# Two records without labels

Atoms of metal B enter a grain boundary in metal A from one end, where a source holds their fraction at $c_0$. B diffuses along the boundary faster than A, so more atoms arrive than leave. The surplus plates onto the two grains and pushes them apart by a thickness $h$. The curves come from a diffusion model with illustrative values, in which the grains separate freely and the boundary is 0.5 nm wide. Panel (a) follows $h$ at three distances $y$ from the source; panel (b) shows where the plating ends for four ratios $r=D_A/D_B$ of the diffusivities.

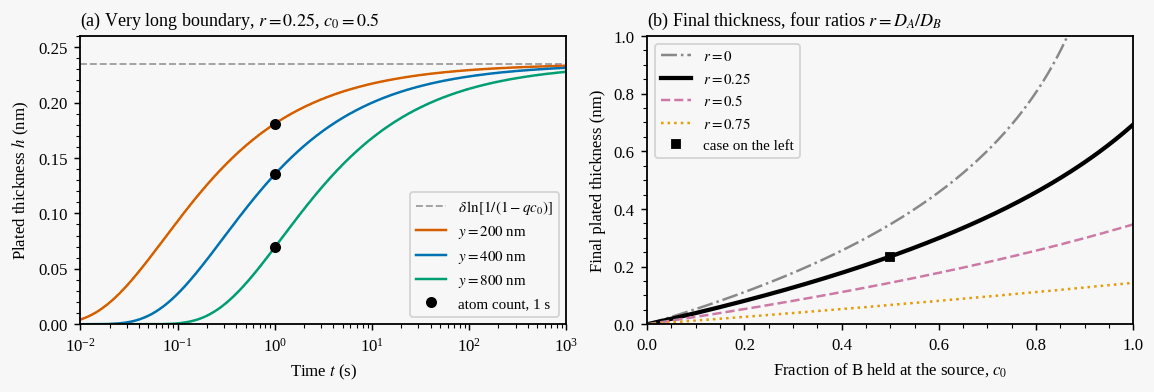

**Identify the missing label.**

- **Record P** belongs in panel (a), with the same metals and source, but its distance is lost. It passes $h=0.10$ nm at about 30 s. (This is less than one atomic layer, so read it as an average over the boundary area.)
- **Record Q** comes from another pair of metals and a boundary of unknown width. Its final thickness is 2.4 times as large for $c_0=1$ as for $c_0=0.5$. Which of the four values of $r$ does it have?

**Record P: use the sideways shift**

Follow the height 0.10 nm across panel (a). The step from orange to blue is as long as the step from blue to green. On a logarithmic axis, equal steps are equal factors, here a factor of 4 in time for each doubling of distance.

That is diffusion at work. In a very long boundary with a constant source, the only length available is $\sqrt{D_B t}$, so $h$ depends on $y$ and $t$ only through $y/\sqrt{t}$. The time to reach a given thickness therefore grows as $y^2$.

Now read where green crosses 0.10 nm. Record P crosses roughly 16 times later, which means two more doublings of the distance. It was taken about 3 µm from the source.

**Record Q: use the bend**

The unknown width $\delta$ rules out comparing heights directly. But the final thickness is

$$h_{\text{final}}=\delta\,\ln\frac{1}{1-(1-r)c_0},$$

so $\delta$ only stretches a curve vertically. The ratio of two heights on the same curve doesn't change.

For each curve in panel (b), divide the height at the right edge by the height at $c_0=0.5$. A straight line through the origin would give 2. Dotted orange comes close to that, solid black gives nearly 3, and dash-dotted grey has left the panel before the edge. The remaining curve fits, and the formula confirms its label:

$$\frac{\ln 2}{\ln(4/3)}\approx 2.4 .$$

The bend has a physical cause. In this model the deposit has the composition of the boundary, so it carries B away too. The richer the boundary already is, the more B must arrive, and the more material plates, for each further rise in its B fraction.